Appendix. The 2n+1 rule and the third- and fourth-order Douglas–Kroll–Hess terms

A.1 Premises and conventions

One electron of mass m moves in a static, real, scalar potential energy V(r), with no vector potential. Its Dirac Hamiltonian is

H = H_f + λV,  H_f = βmc² + cα·p.  (A1)

Here c is the speed of light and p the momentum. The Dirac matrices β, α_x, α_y, α_z anticommute with one another, each squares to 1, and β = diag(1, 1, −1, −1). The real parameter λ counts powers of the potential and is set to 1 at the end; "order k" refers to the coefficient of λᵏ. We assume that the operator products and momentum integrals below exist. The expansions are formal power series in λ, so identities between their coefficients require no convergence.

An operator is called even if it commutes with β and odd if it anticommutes with β. Even operators are block diagonal in the upper and lower pairs of spinor components, and odd operators connect the two pairs. Any operator X splits uniquely into the even part ½(X + βXβ) and the odd part ½(X − βXβ). Moving β through a product gives the parity rule: a commutator with an odd operator turns an even operator into an odd one, and an odd operator into an even one.

Transformations are written H → UHU†. For U = exp(W) with W† = −W, the Hadamard lemma gives

exp(W) X exp(−W) = X + [W,X] + (1/2!)[W,[W,X]] + (1/3!)[W,[W,[W,X]]] + …  (A2)

The Douglas–Kroll–Hess (DKH) expansion is defined here as a free-particle transformation followed by a sequence of such exponentials, which remove the odd terms order by order.

A.2 The free-particle transformation

Define the mutually commuting operators

E_p = √(m²c⁴ + c²p²),  A = √[(E_p + mc²)/(2E_p)],  R = cα·p/(E_p + mc²).

E_p and A are even, and R is odd. Since (α·p)² = p², we have R² = (E_p − mc²)/(E_p + mc²) and A²(1 + R²) = 1. The operator U₀ = A(1 + βR) has the adjoint A(1 − βR), and (βR)² = −R². Hence U₀U₀† = U₀†U₀ = A²(1 + R²) = 1.

The operator βR anticommutes with both terms of H_f, so H_f U₀† = U₀H_f. Moreover,

U₀² = A²(1 − R² + 2βR) = (mc² + βcα·p)/E_p = βH_f/E_p.

With H_f² = E_p² it follows that U₀H_f U₀† = U₀²H_f = βE_p. The potential commutes with β, and multiplying out A(1 + βR)V(1 − βR)A gives

H⁽⁰⁾ = U₀HU₀† = ℰ₀ + λ(ℰ₁ + O₁),  (A3)

ℰ₀ = βE_p,  ℰ₁ = A(V + RVR)A,  O₁ = βA(RV − VR)A.

Throughout, ℰ denotes an even term and O an odd term, and the subscript gives the order.

A.3 The generator that cancels an odd term

Let O be odd and Hermitian. We seek an odd W with

[W,ℰ₀] = −O.  (A4)

Because W anticommutes with β, the left side is −β(WE_p + E_pW). Condition (A4) is therefore WE_p + E_pW = βO. In the momentum representation, with kernels X(p,p′) = ⟨p|X|p′⟩, the operator E_p is diagonal, and the condition becomes (E_p + E_p′)W(p,p′) = βO(p,p′). The sum E_p + E_p′ is at least 2mc², so there is one odd solution,

W(p,p′) = βO(p,p′)/(E_p + E_p′).  (A5)

The denominator is symmetric in p and p′, and (βO)† = Oβ = −βO. Thus W is anti-Hermitian and exp(W) is unitary.

A.4 The sequence of transformations

Write the Hamiltonian after n steps as

H⁽ⁿ⁾ = Σₖ λᵏ(ℰₖ⁽ⁿ⁾ + Oₖ⁽ⁿ⁾).

Suppose that H⁽ⁿ⁻¹⁾ has the zeroth-order term ℰ₀ and no odd term below order n. By (A3) this holds for n = 1. Abbreviate its odd term of order n as Oₙ = Oₙ⁽ⁿ⁻¹⁾, let Wₙ be the solution (A5) for O = Oₙ, and set

H⁽ⁿ⁾ = exp(λⁿWₙ) H⁽ⁿ⁻¹⁾ exp(−λⁿWₙ).  (A6)

By (A2), each commutator raises the order by n. The terms below order n are therefore unchanged. At order n the single new term is [Wₙ,ℰ₀] = −Oₙ, which cancels Oₙ. So H⁽ⁿ⁾ is Hermitian, starts with ℰ₀ and has no odd term below order n + 1. By induction, the construction continues for all n.

A.5 The 2n+1 rule

Consider which even terms step n can create. A j-fold commutator of λⁿWₙ with a term of order k in H⁽ⁿ⁻¹⁾ has order jn + k. By the parity rule it is even in two cases.

(a) The original term is even and j is even. Then j ≥ 2 and k ≥ 0, so the order is at least 2n.

(b) The original term is odd and j is odd. Then j ≥ 1 and, by Section A.4, k ≥ n, so the order is again at least 2n.

Step n thus leaves all even terms below order 2n unchanged. In particular, no step changes ℰ₀ or ℰ₁. Applied to steps n + 1, n + 2, …, the same statement shows that none of them changes an even term below order 2n + 2. Denoting the final even terms by ℰₖ without a superscript, we obtain

ℰₖ = ℰₖ⁽ⁿ⁾  for k ≤ 2n + 1.  (A7)

This is the 2n+1 rule: the generators W₁, …, Wₙ fix all even terms through order 2n + 1.

The same counting gives the two terms that step n completes. Case (a) with j ≥ 4 and case (b) with j ≥ 3 begin at order 4n, which exceeds 2n + 1. At order 2n the new terms are therefore [Wₙ,Oₙ] and ½[Wₙ,[Wₙ,ℰ₀]], and the second equals −½[Wₙ,Oₙ] by (A4). At order 2n + 1 they come from j = 1, k = n + 1 and from j = 2, k = 1. Hence

ℰ₂ₙ = ℰ₂ₙ⁽ⁿ⁻¹⁾ + ½[Wₙ,Oₙ],  (A8)

ℰ₂ₙ₊₁ = ℰ₂ₙ₊₁⁽ⁿ⁻¹⁾ + [Wₙ,Oₙ₊₁⁽ⁿ⁻¹⁾] + ½[Wₙ,[Wₙ,ℰ₁]].  (A9)

Inserting (A5) and moving β to the left gives the kernel of the correction in (A8):

½[Wₙ,Oₙ](p,p′) = ½β ∫ d³q Oₙ(p,q)Oₙ(q,p′) [1/(E_p + E_q) + 1/(E_q + E_p′)].  (A10)

Let B be the upper right block of Oₙ. For p′ = p the upper diagonal block of (A10) is ∫ d³q B(p,q)B(p,q)†/(E_p + E_q). The integrand is positive semidefinite, so the correction is nonzero unless Oₙ vanishes. Consequently Wₙ₊₁ changes the even term of order 2n + 2 whenever Oₙ₊₁ ≠ 0, and the range in (A7) cannot then be extended.

A.6 The explicit terms

For the first step write DX = [W₁,X]. By (A2) and (A3), the coefficient of λᵏ in H⁽¹⁾, for k ≥ 1, is

Dᵏℰ₀/k! + Dᵏ⁻¹(ℰ₁ + O₁)/(k − 1)!.

Condition (A4) gives Dᵏℰ₀ = −Dᵏ⁻¹O₁. Since 1/(k − 1)! − 1/k! = (k − 1)/k!, the coefficient becomes

Dᵏ⁻¹ℰ₁/(k − 1)! + (k − 1)Dᵏ⁻¹O₁/k!.  (A11)

The parity rule sorts these terms as follows.

Order 1: even ℰ₁; no odd term.
Order 2: even (1/2)DO₁; odd Dℰ₁.
Order 3: even (1/2)D²ℰ₁; odd (1/3)D²O₁.
Order 4: even (1/8)D³O₁; odd (1/6)D³ℰ₁.
Order 5: even (1/24)D⁴ℰ₁; odd (1/30)D⁴O₁.

By (A7) with n = 1, the even terms through third order are already final:

ℰ₂ = ½[W₁,O₁],  (A12)

ℰ₃ = ½[W₁,[W₁,ℰ₁]].  (A13)

The odd term of second order determines the second generator through (A5):

O₂ = [W₁,ℰ₁],  W₂(p,p′) = βO₂(p,p′)/(E_p + E_p′).  (A14)

At third order the second step adds [W₂,ℰ₁]. This term is odd, so it leaves ℰ₃ intact and enters O₃ = (1/3)[W₁,[W₁,O₁]] + [W₂,ℰ₁]. Equations (A8) and (A9) with n = 2 then give

ℰ₄ = (1/8)[W₁,[W₁,[W₁,O₁]]] + ½[W₂,O₂],  (A15)

ℰ₅ = (1/24)D⁴ℰ₁ + (1/3)[W₂,D²O₁] + ½[W₂,[W₂,ℰ₁]].  (A16)

The two-component Hamiltonian of order N, called DKHN, is the upper diagonal block of ℰ₀ + ℰ₁ + … + ℰ_N; in this convention it includes the rest energy. DKH2 and DKH3 are thus built with W₁, and DKH4 and DKH5 with W₁ and W₂.

A.7 Two-level model

Sections A.3 to A.6 use the form of (A3), the parity rule and the positivity of E_p. They therefore apply to a model with one state of unperturbed energy +ε and one of energy −ε, where ε > 0 replaces E_p and the momentum integrals drop out. With the Pauli matrices σ_x, σ_y, σ_z and real parameters s, d and w ≠ 0, take

β = σ_z,  ℰ₀ = εσ_z,  ℰ₁ = s + dσ_z,  O₁ = wσ_x.  (A17)

The first-order shifts of the two states are s + d and s − d, and w couples them. Define J = σ_zσ_x = iσ_y, for which

[J,σ_z] = −2σ_x,  [J,σ_x] = 2σ_z.  (A18)

All these matrices are real, so each Oₙ is a multiple of σ_x. By (A5), Wₙ = σ_zOₙ/(2ε) is then a multiple of J, written Wₙ = θₙJ. The first coefficient is θ₁ = w/(2ε), and repeated use of (A18) gives

DO₁ = (w²/ε)σ_z,  D²O₁ = −(w³/ε²)σ_x,  D³O₁ = −(w⁴/ε³)σ_z,

Dℰ₁ = −(wd/ε)σ_x,  D²ℰ₁ = −(w²d/ε²)σ_z,  D⁴ℰ₁ = (w⁴d/ε⁴)σ_z.

From O₂ = Dℰ₁ we find θ₂ = −wd/(2ε²). Then [W₂,O₂] = (w²d²/ε³)σ_z and [W₂,ℰ₁] = (wd²/ε²)σ_x, and O₃ yields θ₃ = wd²/(2ε³) − w³/(6ε³). Equations (A12) to (A16) give ℰₖ = eₖσ_z for k = 2, …, 5, with

e₂ = w²/(2ε),
e₃ = −w²d/(2ε²),
e₄ = −w⁴/(8ε³) + w²d²/(2ε³),
e₅ = 3w⁴d/(8ε⁴) − w²d³/(2ε⁴).  (A19)

The factor 3/8 is the sum 1/24 + 1/3 from the first two terms of (A16). For the upper state the two lowest terms are e₀ = ε and e₁ = s + d.

Direct diagonalisation provides an independent check. The upper eigenvalue of H⁽⁰⁾ is

E₊ = λs + Ω,  Ω = √[(ε + λd)² + λ²w²].  (A20)

For small λ the binomial series gives

Ω = ε + λd + λ²w²/[2(ε + λd)] − λ⁴w⁴/[8(ε + λd)³] + …,

where the omitted terms start at sixth order. Expanding the two denominators in λd/ε reproduces all four coefficients (A19). The branch points of Ω lie at λ = −ε/(d ± iw), so the power series of E₊ has the radius of convergence λ_c = ε/√(d² + w²).

The model also gives the 2n+1 rule in closed form. The generators commute, and the first n steps combine into exp(ΘₙJ), with Θₙ = λθ₁ + … + λⁿθₙ. For |λ| < λ_c define φ = arctan[λw/(ε + λd)], so that H⁽⁰⁾ = λs + Ω(σ_z cos φ + σ_x sin φ). Summing (A2) with (A18) gives

H⁽ⁿ⁾ = λs + Ω[σ_z cos(φ − 2Θₙ) + σ_x sin(φ − 2Θₙ)].

The upper diagonal element of this matrix falls short of E₊ by

Δₙ = Ω[1 − cos(φ − 2Θₙ)] = Ω·2 sin²(φ/2 − Θₙ).  (A21)

For every n the odd part of H⁽ⁿ⁾ vanishes through order n, so the θₖ are the Taylor coefficients of φ/2. The residual angle φ/2 − Θₙ therefore begins with λⁿ⁺¹θₙ₊₁, and Δₙ begins with 2εθₙ₊₁²λ²ⁿ⁺². An error of order n + 1 in the angle thus leaves an error of order 2n + 2 in the energy. For n = 1 the coefficient 2εθ₂² = w²d²/(2ε³) is the contribution of W₂ to e₄.

A.8 Numerical illustration

Take ε as the unit of energy, and assume the model parameters s = −0.2, d = −0.1 and w = 0.3. The radius of convergence is λ_c = 3.16, so the series converges at λ = 1, where (A20) gives E₊ = 0.7486833. The generator coefficients are θ₁ = 0.150 and θ₂ = 0.0150. The DKHN energy is e₀ + … + e_N, with the following values.

N | generators used | e_N | DKHN energy | DKHN energy − E₊
1 | none | -0.3000000 | 0.7000000 | −0.0487
2 | W₁ | 0.0450000 | 0.7450000 | −0.00368
3 | W₁ | 0.0045000 | 0.7495000 | 8.17 × 10⁻⁴
4 | W₁, W₂ | -0.0005625 | 0.7489375 | 2.54 × 10⁻⁴
5 | W₁, W₂ | -0.0002587 | 0.7486787 | −4.55 × 10⁻⁶

For these parameters the magnitude of the error falls at each order listed. The fourth-order term is the sum of -0.0010125 from the triple commutator with W₁ and 0.0004500 from ½[W₂,O₂].

At λ = 1, equation (A21) gives Δ₁ = 2.24 × 10⁻⁴ after one transformation and Δ₂ = 3.23 × 10⁻⁵ after two. Since θ₂ and θ₃ = −0.00300 are both nonzero, halving λ must divide Δ₁ by 16 and Δ₂ by 64 in the limit λ → 0. Between λ = 0.1 and λ = 0.05 the ratios are 15.6 and 66.2, close to these limits: W₁ fixes the model's energy through third order, and W₁ and W₂ together fix it through fifth order.

The parameter λ runs from 0.05 to 1 in the figure, which shows Δ₁ and Δ₂ from (A21) together with their leading terms 2εθ₂²λ⁴ and 2εθ₃²λ⁶, at fixed d = −0.1 and w = 0.3. On the logarithmic axes the two curves approach straight lines of slope 4 and 6 as λ decreases, so the second transformation gains two orders in the energy, as the 2n+1 rule predicts. Toward λ = 1 the higher orders become visible, with Δ₁ lying below its leading term and Δ₂ above its own.

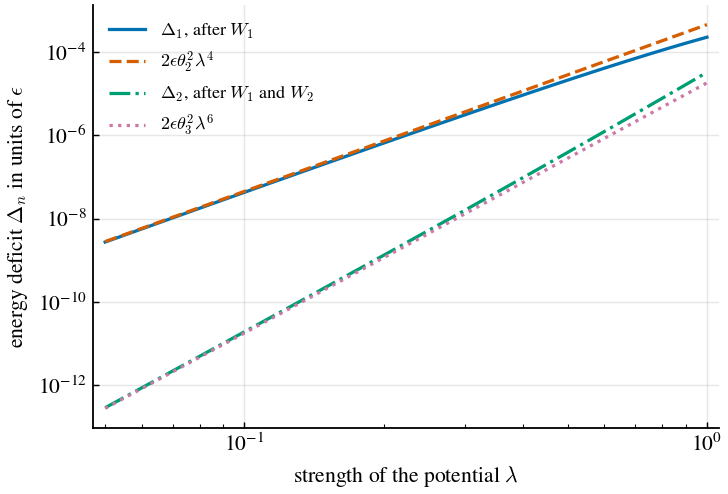

